# A sheet-electrode edge, alone and between two gates

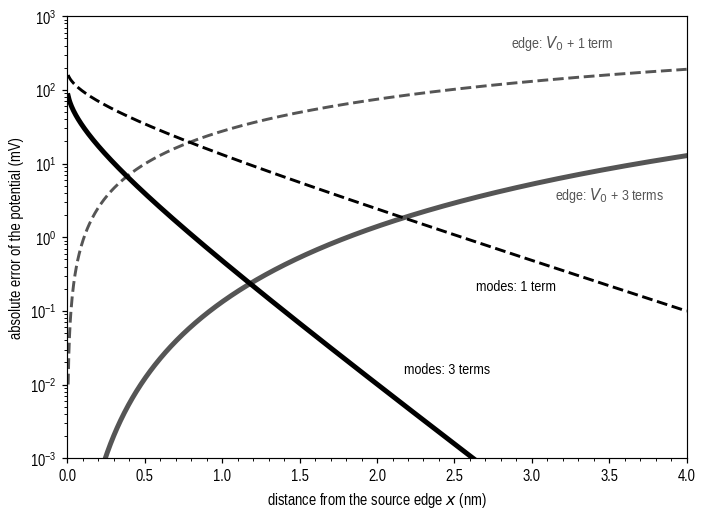

Near the edge of an isolated, charged conducting half-plane, the potential in the plane of the sheet drops as $\sqrt{x}$. Now put the sheet midway between two grounded gates, each at distance $t=3$ nm, and hold it at $V_0=500$ mV. How much of the familiar edge survives along the channel that continues the sheet?

For an ideal channel of zero thickness without mobile carriers, the exact potential is

$$\phi(x)=\frac{2V_0}{\pi}\arcsin e^{-\pi x/2t}.$$

The curves show how far two kinds of truncated series miss it.

**What carries over.** The grey curves start from the edge. Their first term is the isolated-edge law, $\phi\simeq V_0-2V_0\sqrt{x/\pi t}$. The gates fix its coefficient and add terms in $x^{3/2}$ and $x^{5/2}$, powers that the bare edge also allows.

**What changes.** Far from the edge, the gates force exponential decay. The black curves sum modes with decay lengths $2t/\pi$, $2t/3\pi$ and $2t/5\pi$. The error of the one-mode curve is then mostly the second mode. On the right, the black dashed line takes about 1.5 nm to fall by a decade, so its decay length is $1.5/\ln 10\approx0.65$ nm, close to $2t/3\pi=0.64$ nm.

**Which to use**

- *Close to the edge: the square root.* Follow the grey dashed curve left from its crossing with the black solid one. From there inward, one edge term beats three modes. Any finite sum of modes has a finite slope at $x=0$, whereas the exact slope diverges. This advantage belongs to the ideal sheet: the crossing lies within the thickness of a typical real monolayer, roughly 0.65 nm.
- *Far from the edge: the exponential.* Beyond about 2.2 nm, a single mode beats three edge terms.
- *Over the whole channel: both, joined where they cross.* Each edge error rises with $x$ and each mode error falls, so the worst error of a joined pair is the height of its crossing.

Whether one term from each side is enough depends on the purpose. Read the height at which the two dashed curves cross and divide it by the thermal voltage at 300 K, 25.9 mV. Exponentiated, this puts the Boltzmann factor $e^{e\phi/k_BT}$ wrong by a factor of about two. The same step at the crossing of the solid curves gives an error of about 1%. Two more terms on each side turn a rough sketch of the potential into one fit for estimating dilute carrier densities in this ideal model.

The choice transfers to other gate spacings. Both series depend on $x$ only through $x/t$ and are proportional to $V_0$, so doubling $t$ doubles the distance to every crossing and leaves its height unchanged.